# Cutoff in a symmetric slab waveguide

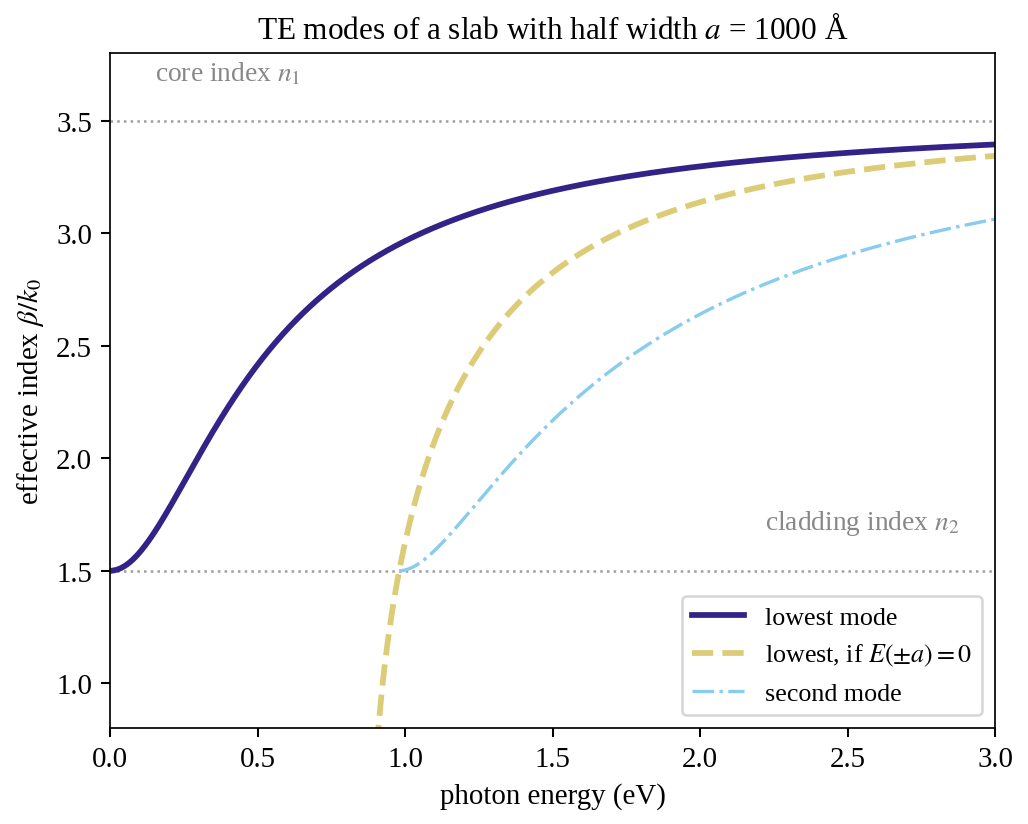

A guided mode of a dielectric slab has a **cutoff** if it exists only above a certain photon energy. The example is an ideal lossless slab between identical, infinitely thick claddings, with both indices held fixed; in real materials they vary with energy. The electric field $E$ is parallel to the faces (TE). The effective index is $\beta/k_0$, where $\beta$ is the wavenumber along the slab and $k_0$ that in vacuum. A guided mode must lie between the dotted lines.

The solid curve meets the lower line only at zero energy, so the lowest mode has no cutoff. Its field is symmetric about the centre and needs only a slight inward bend in the core to join a slowly decaying tail in the cladding. The price is weak confinement: towards zero energy the tail becomes ever longer.

The dashed curve shows what happens if the field is forced to vanish at the faces, $x=\pm a$, as between perfect metal walls. A quarter wave must then fit between centre and face, which fixes the transverse wavenumber at $\pi/(2a)$. At high energy this is a fair approximation to the lowest mode. At low energy it fails, wrongly suggesting a cutoff for the slab where it crosses $n_2$.

Yet the second mode begins at that very crossing. Its field is zero at the centre and must stop rising by the time it reaches the face, or it cannot join a decaying tail. At threshold it is just flat there, which again takes a quarter wave. Equal transverse wavenumbers at the same photon energy give equal $\beta$. With $\hbar c = 1973\ \text{eV Å}$, the crossing lies at

$$\frac{\pi\hbar c}{2a\sqrt{n_1^2-n_2^2}}=\frac{\pi\times1973}{2\times1000\times\sqrt{10}}\ \text{eV}\approx0.98\ \text{eV}.$$

The absence of a cutoff for the lowest mode depends on equal cladding indices. If they differ, even this mode has one.